# Argon over silicon and its iodides: the inert-gas shift beyond first order

## The result and its premises

A rigid, sealed ampoule holds solid silicon, two iodides and argon, with the equilibrium

$$\mathrm{Si(s)+SiI_4(g)\rightleftharpoons 2\,SiI_2(g)}.$$

Label SiI₂, SiI₄, argon and the solid by $2$, $4$, $a$ and $s$. Stoichiometric numbers are positive for products, so $\nu_2=2$, $\nu_4=-1$ and $\nu_s=-1$. The molar concentrations in the gas define the quotient $Q_c=c_2^2/c_4$.

The shift $\Delta\ln Q_c=\ln[Q_c(c)/Q_c(0)]$ compares an ampoule containing argon at concentration $c$ with one containing none, at the same temperature $T$ and gas volume. To first order,

$$\Delta\ln Q_c=-\beta c,\qquad \beta=2\sum_i\nu_iB_{ia}+\sum_s\nu_sV_s.\tag{1}$$

Here $i$ runs over the reacting gases, $B_{ia}$ is the cross second virial coefficient with argon, and $V_s$ is the molar volume of a solid at zero pressure. The premises are:

1. Argon neither reacts nor dissolves in the solid, which is pure and bears the gas pressure $p$ hydrostatically.
2. The gas has a virial expansion, and the volume of the solid has a power series in $p$.
3. The reacting gases are dilute: the iodine charge is taken to the limit $c_2,c_4\to0$ at fixed $c$.
4. The argon concentration is low enough for terms beyond the first power of $c$ to be dropped.

We keep premises 1–3 and drop premise 4. Answer each question before reading past it.

## Where the assumption enters

Write the chemical potentials as

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{c_i}{c^\circ}+RTg_i,\qquad \mu_s=\mu_s^\circ(T)+RTg_s.$$

The reference state is the ideal gas at concentration $c^\circ$ for a gas and zero pressure for a solid. Under premise 3, every $g$ vanishes at $c=0$. Subtracting the equilibrium condition $\sum\nu\mu=0$ without argon from the same condition with argon gives

$$\Delta\ln Q_c=-\sum_i\nu_ig_i-\sum_s\nu_sg_s.\tag{2}$$

For ideal gases and solids of zero molar volume, each $g$ is zero and there is no shift.

> **Predict.** Equation (2) has not used premise 4. Which quantities must be simplified to make its right side linear in $c$?

There are three. The gas term $g_i$ is cut off after pair interactions, the pressure on the solid is set to $RTc$, and the volume of the solid is held constant. Undoing each simplification supplies one term in $c^2$.

## Restoring the second order

Through third order in the concentrations, the Helmholtz energy per volume exceeds that of the ideal gas by $RT\phi$, with

$$\phi=\sum_{jk}B_{jk}c_jc_k+\frac12\sum_{jkl}C_{jkl}c_jc_kc_l.$$

The sums include argon, and the coefficients are symmetric in their indices and depend on $T$. The factor $\tfrac12$ makes $C_{jkl}$ the third virial coefficient of the pressure:

$$\frac{p}{RT}=\sum_jc_j+\sum_jc_j\frac{\partial\phi}{\partial c_j}-\phi=\sum_jc_j+\sum_{jk}B_{jk}c_jc_k+\sum_{jkl}C_{jkl}c_jc_kc_l.$$

> **Predict.** Given $g_i=\partial\phi/\partial c_i$, what numerical factor multiplies $C_{iaa}c^2$?

The index $i$ can occupy three positions in the triple sum, so the factor is $\tfrac32$. Terms that retain an iodide concentration after differentiation vanish by premise 3, leaving

$$g_i=2B_{ia}c+\tfrac32C_{iaa}c^2+O(c^3),\qquad p=RT\left(c+B_{aa}c^2\right)+O(c^3).\tag{3}$$

At fixed temperature, $d\mu_s/dp$ equals the molar volume of the solid. With isothermal compressibility $\kappa_s$, that volume is $V_s(1-\kappa_sp)$ to first order in $p$.

> **Predict.** Take $B_{aa}>0$. Do the nonideality of argon and the compression of the solid change $g_s$ in the same direction?

They act in opposite directions: the first raises the pressure, and the second reduces the volume on which it acts. Integration gives $RTg_s=V_s(p-\tfrac12\kappa_sp^2)$, and inserting the pressure from (3) gives

$$g_s=V_sc+V_s\left(B_{aa}-\tfrac12\kappa_sRT\right)c^2+O(c^3).\tag{4}$$

Substitution of (3) and (4) into (2) recovers (1) and its first correction:

$$\Delta\ln Q_c=-\beta c-\gamma c^2+O(c^3),$$

$$\gamma=\frac32\sum_i\nu_iC_{iaa}+\sum_s\nu_sV_s\left(B_{aa}-\tfrac12\kappa_sRT\right).\tag{5}$$

For the silicon reaction the coefficients are

$$\beta=2(2B_{2a}-B_{4a})-V_s,$$

$$\gamma=\tfrac32(2C_{2aa}-C_{4aa})-V_sB_{aa}+\tfrac12V_s\kappa_sRT.\tag{6}$$

## A model for the coefficients

Model the gas particles as classical hard spheres of diameters $d_j$, with contact distances $\sigma_{jk}=(d_j+d_k)/2$. The Mayer function $f_{jk}$ is $-1$ for an overlapping pair and zero otherwise. For classical particles with pairwise additive central forces, Mayer's cluster formulas read

$$B_{jk}=-\frac{N_A}{2}\int f_{jk}\,d^3r,\qquad C_{jkl}=-\frac{N_A^2}{3}\iint f_{jk}f_{jl}f_{kl}\,d^3r\,d^3r',$$

where $N_A$ is the Avogadro constant and one particle is held at the origin. The first gives $B_{jk}=\tfrac{2\pi}{3}N_A\sigma_{jk}^3$.

> **Predict.** Place two argon centres a distance $r<d_a$ apart. Where must the centre of an iodide lie to contribute to $C_{iaa}$?

It must overlap both argon atoms, so it lies in the lens shared by two spheres of radius $\sigma=\sigma_{ia}$. The lens consists of two caps, with total volume

$$L(r)=2\int_{r/2}^{\sigma}\pi(\sigma^2-z^2)\,dz=\frac{4\pi}{3}\sigma^3-\pi\sigma^2r+\frac{\pi}{12}r^3.$$

Since $d_a<2\sigma$, this formula covers the whole range of $r$. The product of the three Mayer functions is $-1$ in the lens, and therefore

$$C_{iaa}=\frac{N_A^2}{3}\int_0^{d_a}4\pi r^2L(r)\,dr=\frac{\pi^2N_A^2}{54}\,d_a^3\left(32\sigma^3-18\sigma^2d_a+d_a^3\right).\tag{7}$$

## The size of the correction

Take a temperature of 1200 K. Assume diameters of 0.34 nm for argon, 0.55 nm for SiI₂ and 0.70 nm for SiI₄, and assume a molar volume of 12 cm³/mol for the solid. The numbers that follow belong to this model.

A cubic crystal has $\kappa_s=3/(C_{11}^{\mathrm{el}}+2C_{12}^{\mathrm{el}})$. The compiled elastic constants of silicon are $C_{11}^{\mathrm{el}}$ = 165.64 GPa and $C_{12}^{\mathrm{el}}$ = 63.94 GPa (Oses 2018, temperature not stated). We assume that they serve as isothermal values at $T$, which gives $1/\kappa_s$ = 97.8 GPa.

The hard-sphere formulas give $B_{aa}$ = 49.6 cm³/mol and these cross coefficients:

| Gas $i$ | $B_{ia}$ (cm³/mol) | $C_{iaa}$ (cm⁶/mol²) |
|---|---|---|
| SiI₂ | 111.1 | 4291 |
| SiI₄ | 177.3 | 7513 |

Hence $\beta$ = 77.9 cm³/mol. It is positive, so argon lowers $Q_c$ at first order. At fixed iodine content $c_2+2c_4$, a lower $Q_c$ means less SiI₂, and silicon returns to the solid.

> **Predict.** Rank the three terms of $\gamma$ in (6) by magnitude. For the last two, compare $B_{aa}$ with $\tfrac12\kappa_sRT$ = 0.0510 cm³/mol.

| Origin | Contribution to $\gamma$ (cm⁶/mol²) |
|---|---|
| Iodide–argon–argon triplets | 1605 |
| Nonideal argon pressure on the solid | −595 |
| Compression of the solid | 0.61 |

The triplet term is the largest, the pressure term cancels part of it, and compression supplies less than a thousandth of the sum, $\gamma$ = 1010 cm⁶/mol². Because $\gamma$ and $\beta$ share a sign, the correction deepens the fall in $Q_c$. Its ratio to the first-order shift is $\gamma c/\beta$, tabulated here with the pressure from (3):

| $c$ (mol/m³) | $p$ (MPa) | $-\beta c$ | $-\gamma c^2$ | $\gamma c/\beta$ (%) |
|---|---|---|---|---|
| 50 | 0.500 | −0.00389 | −2.53 × 10⁻⁶ | 0.065 |
| 500 | 5.11 | −0.0389 | −2.53 × 10⁻⁴ | 0.65 |
| 2000 | 21.9 | −0.156 | −0.00404 | 2.6 |

The correction reaches 1 % of the first-order shift at $c$ = 770 mol/m³, where the pressure is 8.0 MPa.

## When the correction leads

> **Predict.** Can $\beta$ vanish for a nonideal gas over a solid of finite volume? Does the shift then vanish too?

The terms of $\beta$ have opposite signs and can cancel. Setting $\beta=0$ in (6) and solving for the SiI₄ diameter gives

$$d_4^*=2\left(2\sigma_{2a}^3-\frac{3V_s}{4\pi N_A}\right)^{1/3}-d_a.$$

With the other parameters unchanged, $d_4^*$ = 0.771 nm, which is 10 % above the assumed diameter. Equations (6) and (7) then give $\gamma$ = −1940 cm⁶/mol², a negative value. For this diameter the quadratic term is the leading shift and raises $\ln Q_c$, by 0.0077 at 2000 mol/m³.

A vanishing first-order shift therefore does not imply ideal behaviour. Under premises 1–3, the linear term (1) dominates its first correction when $|\gamma|c\ll|\beta|$, a condition that depends on the reaction as well as on the argon concentration.

How close must $d_4$ be to $d_4^*$ for the quadratic term to lead? The plot shows the two terms and their sum against $d_4$ at $c$ = 2000 mol/m³ and $T$ = 1200 K, with the other parameters unchanged. The linear term passes steeply through zero at $d_4^*$ = 0.771 nm while the quadratic term stays positive and varies slowly, so the latter leads only within a few thousandths of a nanometre of $d_4^*$, and the sum changes sign at a slightly smaller diameter.

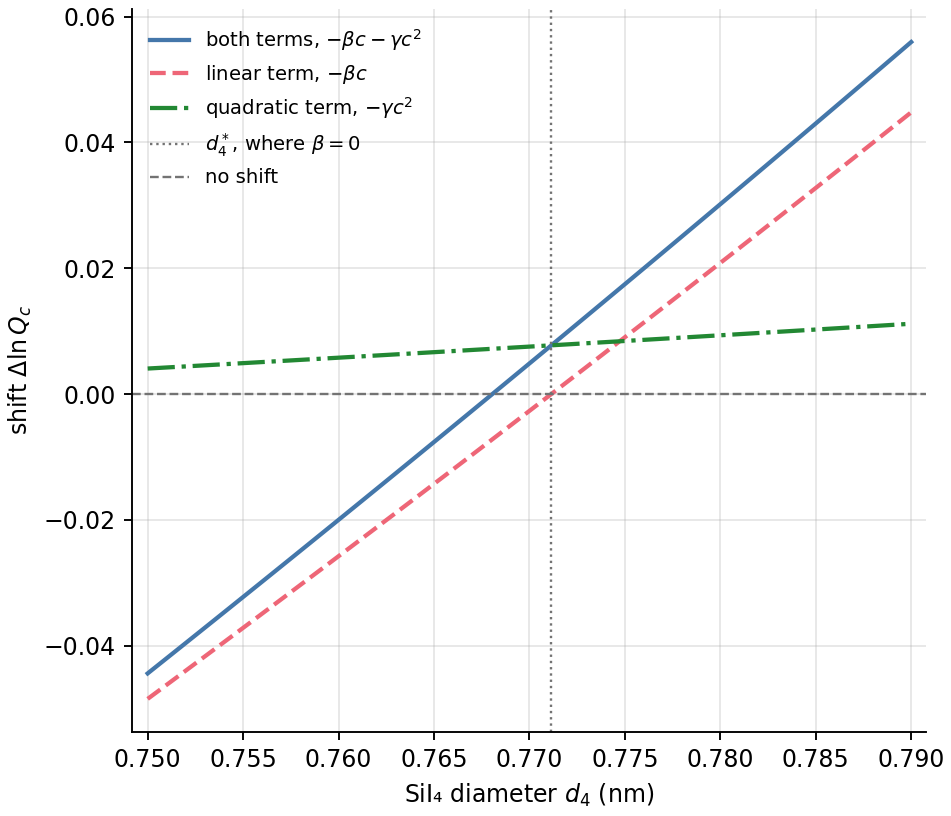

